# Electrical masking in a linear-ramp gate chain: comments on the constant ramp rate

**The statement under comment.** A single voltage pulse travels through identical gates. Widths are measured between half-swing crossings, and $d$ is the half-swing delay of a gate whose output starts at a supply rail. If the output ramps at constant rate, an input width $w$ gives the output width

$$
f_0(w)=\begin{cases}0, & w\le d\\ 2(w-d), & d<w<2d\\ w, & w\ge 2d.\end{cases}
$$

For $0<w<2d$ the pulse disappears at gate number

$$N_0=\left\lceil \log_2\frac{2d}{2d-w}\right\rceil .$$

The comments below examine one premise, the constant rate. The other premises stay in force throughout:

- The gate reverses its drive at the instant its input crosses half-swing.
- The same drive law holds for rising and falling outputs.
- Every output rests at a rail before the pulse arrives.
- An output that merely touches half-swing counts as a pulse of zero width.

## Comment 1, at "gives $2(w-d)$"

Let $v$ be the output's distance from its resting rail, as a fraction of the full swing. This convention covers inverting gates too, since $v$ rises from 0 whether the voltage itself goes up or down.

Start the clock when the input first crosses half-swing. At constant rate $v=t/(2d)$, so the output passes $v=1/2$ at $t=d$. At $t=w$ the input returns and the output turns around at the peak $p=w/(2d)$, provided $w<2d$. The output width then has two parts:

- the climb from $1/2$ to $p$, which takes $w-d$;
- the return from $p$ to $1/2$, which also takes $w-d$.

The constant rate enters in the second part. It makes the return over the upper piece of the swing last as long as the climb over the same piece. It enters once more in the boundary $2d$, because it makes the second half of the swing take as long as the first.

The branch $w\ge 2d$ needs less. After a full swing, both edges are delayed by $d$, and the width is preserved by the symmetry of the two transitions, whatever the shape of the ramp.

## Comment 2, at "disappears after"

On the middle branch the deficit $2d-w$ doubles at each gate, since

$$2d-2(w-d)=2(2d-w).$$

The pulse is gone at the first $n$ for which $2^n(2d-w)\ge 2d$, and this is the ceiling in $N_0$. The doubling therefore rests on the slope 2 of the middle branch, and the slope 2 rests on the equal climb and return times of Comment 1.

## Comment 3, at "constant rate": what replaces it

Let a constant load capacitance be charged by a current that falls linearly as the output approaches its target rail. The current is largest at the start of a full transition and is smaller by the fraction $\lambda$ at its end, with $0<\lambda<1$. Away from rest and back to rest, respectively,

$$
\frac{dv}{dt}=k(1-\lambda v),\qquad
\frac{dv}{dt}=-k\,[1-\lambda(1-v)].
$$

The output stops at a rail when it reaches one. The limit $\lambda\to0$ restores the constant rate.

With $T=1/(\lambda k)$, the departure from rest is

$$v(t)=\frac{1-e^{-t/T}}{\lambda}.$$

The two ramps are to be compared at the same delay $d$, so $k$ is fixed by $v(d)=1/2$:

$$
e^{-d/T}=1-\frac{\lambda}{2},\qquad T=\frac{d}{-\ln(1-\lambda/2)} .
$$

## Comment 4, at the middle branch: the corrected width

Suppose the input returns before the output has completed its swing. The peak satisfies $\lambda p=1-e^{-w/T}$. On the way back, $u=1-v$ obeys $du/dt=k(1-\lambda u)$ and runs from $1-p$ to $1/2$. The return time is

$$
t_{\rm back}=T\ln\frac{1-\lambda+\lambda p}{1-\lambda/2}.
$$

The numerator is $2-\lambda-e^{-w/T}=2e^{-d/T}-e^{-w/T}$. Division by $e^{-d/T}$ gives

$$t_{\rm back}=T\ln\!\left[2-e^{-(w-d)/T}\right].$$

Adding the climb time $w-d$ gives the output width

$$
f_\lambda(w)=T\ln\!\left[2e^{(w-d)/T}-1\right].
$$

To find the first correction, put $a=w-d$ and expand in $a/T$:

$$T\ln(2e^{a/T}-1)=2a-\frac{a^2}{T}+\dots$$

Since $1/T=\lambda/(2d)+O(\lambda^2)$,

$$
\boxed{\,f_\lambda(w)=2(w-d)-\frac{\lambda\,(w-d)^2}{2d}+O(\lambda^2)\,}
$$

The sign can be read from the two rate laws. For $v>1/2$ the return rate $k[1-\lambda(1-v)]$ exceeds the climb rate $k(1-\lambda v)$. The return is therefore shorter than the climb, and the pulse loses width that the constant ramp would have left to it.

## Comment 5, at "$w$ for $w\ge 2d$": the boundary moves

A full swing ends when $v=1$, that is, when $e^{-t/T}=1-\lambda$. The width that just completes it is

$$
w_c=T\ln\frac{1}{1-\lambda}=d\,\frac{\ln(1-\lambda)}{\ln(1-\lambda/2)}
=2d+\frac{\lambda d}{2}+O(\lambda^2).
$$

Pulses with $w\ge w_c$ pass unchanged. The middle branch now covers $d<w<w_c$.

The two branches join at $w_c$. There $e^{w_c/T}=1/(1-\lambda)$, so the bracket in $f_\lambda$ becomes

$$\frac{2-\lambda}{1-\lambda}-1=\frac{1}{1-\lambda},$$

and $f_\lambda(w_c)=w_c$.

Pulses with $2d\le w<w_c$ change their fate. The constant ramp passes them through any number of gates, while the drooping ramp removes them after a finite number, as the next comment shows.

## Comment 6, at the logarithm: the corrected gate count

Write $X=e^{w/T}$. The middle branch becomes linear in this variable:

$$
X_{n+1}=(2-\lambda)X_n-1,\qquad X_c=\frac{1}{1-\lambda}.
$$

Subtracting the fixed point $X_c$ gives $X_c-X_n=(2-\lambda)^n(X_c-X_0)$. The deficit now grows by $2-\lambda$ per gate instead of 2, and it is a deficit in $X$ instead of $w$.

The output width is zero when $X_n\le1$, which is the same condition as $w_{n-1}\le d$. Hence for $0<w<w_c$

$$
N_\lambda=\left\lceil \nu_\lambda\right\rceil,\qquad
\nu_\lambda=\frac{1}{\ln(2-\lambda)}\,\ln\frac{\lambda}{1-(1-\lambda)e^{w/T}} .
$$

For fixed $w<2d$, the denominator inside the logarithm expands as

$$
1-(1-\lambda)e^{w/T}=\lambda\,\frac{2d-w}{2d}\left[1+r+O(\lambda^2)\right],\qquad
r=\frac{\lambda\,w(3d-w)}{4d(2d-w)} .
$$

As $\lambda\to0$, the quantity $\nu_\lambda$ tends to $\log_2[2d/(2d-w)]$, the expression under the ceiling in $N_0$. The term $r$ grows without bound as $w\to2d$. A first-order count thus requires $r\ll1$ as well as $\lambda\ll1$. Close to $2d$ the full $\nu_\lambda$ has to be used.

## Comment 7, on the direction of the error

The droop never lets a pulse survive more gates than the constant ramp does. Take the ranges of $w$ in turn.

- For $w\le d$ both outputs vanish.
- For $d<w<2d$, put $b=(w-d)/T$. Then $e^{2b}-(2e^b-1)=(e^b-1)^2>0$, so $f_\lambda(w)<2(w-d)$.
- For $2d\le w<w_c$, $X_{n+1}-X_n=(1-\lambda)X_n-1<0$, so $f_\lambda(w)<w$.
- For $w\ge w_c$ both outputs equal $w$.

Thus $f_\lambda\le f_0$ everywhere. Both functions are nondecreasing, so the ordering carries over from gate to gate, and $N_\lambda\le N_0$ wherever both counts are defined. At equal $d$, the constant-rate formula understates the masking of this drooping drive.

The input width $w$ is varied at fixed delay $d$, and the output width after one gate is plotted for the constant rate, for $\lambda=1/2$ and for the limit $\lambda\to1$, with both widths in units of $d$. All three curves leave zero at $w=d$, but a stronger droop gives a narrower output on the middle branch. The constant-rate curve reaches output equal to input at $w=2d$ and the curve for $\lambda=1/2$ does so at a larger width, while the limiting curve stays below that line over the whole range shown.

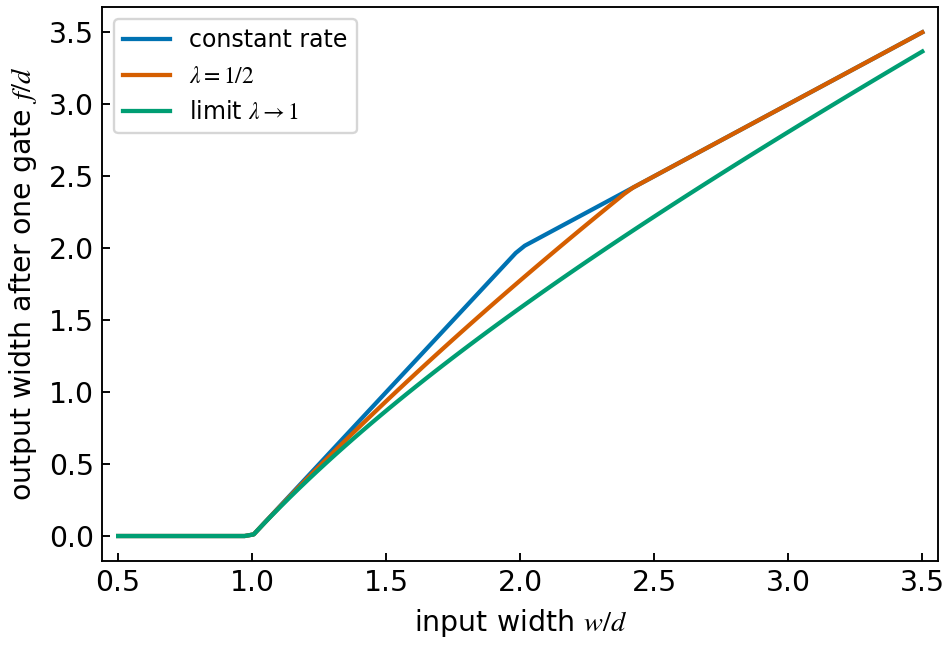

## Comment 8, on the size in near-threshold logic

Take a model chain of near-threshold gates with $d=$ 500 ps and an assumed current droop $\lambda=$ 0.2. The supply voltage does not enter, because $v$ is a fraction of the swing. The numbers belong to this model chain.

**The boundary.** The constant ramp puts it at $2d=$ 1000 ps. The first correction $\lambda d/2$ adds 50 ps. The full expression gives $w_c=$ 1059 ps, a shift of 59.0 ps, or 5.90 % of $2d$.

**One gate.** Let a pulse of 950 ps enter. The constant ramp predicts an output width of 900 ps. The first correction is $-$40.5 ps, which leaves 859.5 ps. The full expression gives 861.0 ps.

**The chain.** Repeated application to the same pulse gives these output widths:

| Gate | Constant rate (ps) | Drooping rate (ps) |
|---|---|---|
| 1 | 900 | 861 |
| 2 | 800 | 696 |
| 3 | 600 | 385 |
| 4 | 200 | 0 |
| 5 | 0 | 0 |

The counts agree with the table: $\log_2[2d/(2d-w)]=$ 4.32 gives $N_0=$ 5, and $\nu_\lambda=$ 3.70 gives $N_\lambda=$ 4. Here $r=$ 1.04, which exceeds 1, so the first-order form of the count is not justified for this pulse, and the full $\nu_\lambda$ was used.

**Between the two boundaries.** A pulse of 1020 ps lies above $2d$ and below $w_c$. With a constant ramp it keeps its width at every gate. With the droop it has $\nu_\lambda=$ 5.44 and disappears at gate 6. For such a pulse the correction replaces unlimited propagation by a finite count.

## Comment 9, on the far end of the droop

At $\lambda=1$ the current vanishes at the target rail and the ramp becomes an exponential approach with $T=d/\ln2$. The output then reaches no rail in finite time, so the middle branch applies to every $w>d$. The recurrence reduces to $X_{n+1}=X_n-1$ with $X_0=2^{w/d}$, and

$$
N_1=\left\lceil 2^{w/d}-1\right\rceil .
$$

Every pulse of finite width now disappears. The existence of a width that survives an endless chain thus depends, within this family of ramps, on the drive current remaining nonzero at the rail. The pulse of 950 ps would end at gate 3.